# How two sharp levels become one lopsided hump

An electron confined in an iron film has discrete levels for motion across the film. One extra atomic layer gives the wave more room, so the level drops. Here an Fe(001) film between MgO and Cr has terraces of ten and eleven layers, equally weighted, and a parabolic-band model places their levels 0.19 eV apart. Every broadening must be measured against that spacing.

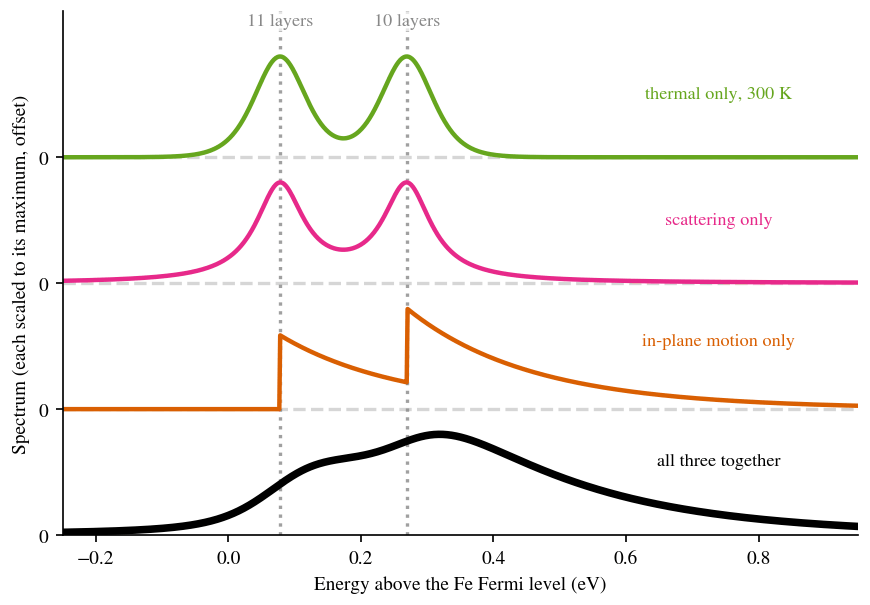

**Temperature.** Electrons fill states up to a Fermi edge that is smeared at 300 K. This turns each sharp level into a symmetric peak with a full width at half maximum of about $3.5\,k_BT = 0.09$ eV, half the spacing. The green valley stays deep.

**Scattering.** A level that lives for a finite time has a finite width, $\hbar v/\lambda$. With $\hbar v = 0.44$ eV nm and an assumed mean free path $\lambda = 5$ nm, that is again 0.09 eV. Yet the magenta valley is shallower than the green one. The widths match but the wings don't: thermal wings die exponentially, Lorentzian wings only as the inverse square of the distance from the peak.

Even if these two widths simply add, they reach 0.18 eV. Two equal symmetric peaks 0.19 eV apart would still show a dip.

**In-plane motion.** Electrons also move freely along the film, which can only add energy. In two dimensions the density of states is constant, so each level starts as a vertical step. Tunnelling through 2 nm of MgO then favours small in-plane momentum and makes the step decay upwards.

To find how fast, measure the orange curve above its own dashed zero, just right of the first dotted line and just left of the second. The ratio of the two heights is close to $e$, so the decay length is about 0.19 eV, the spacing itself. This is the largest of the three effects.

The two vertical jumps are equally tall. The ten-layer feature rises higher only because it stands on the eleven-layer tail, so its greater height does not mean more ten-layer area.

**All together.** The tail fills the valley from the left, while temperature and scattering round off the second step. On the black curve, the eleven-layer level survives only as a shoulder, and the single maximum sits about 0.05 eV above the ten-layer level. Real iron should have roughly twice the spacing and a different in-plane dispersion, so this merging belongs to the model.

Which effect matters depends on where you look:

- **Near −0.2 eV**, in-plane motion gives nothing and the thermal wing is negligible. Scattering supplies the small remaining signal.
- **Between the levels**, all three count.
- **Above about 0.5 eV**, the in-plane tail dominates.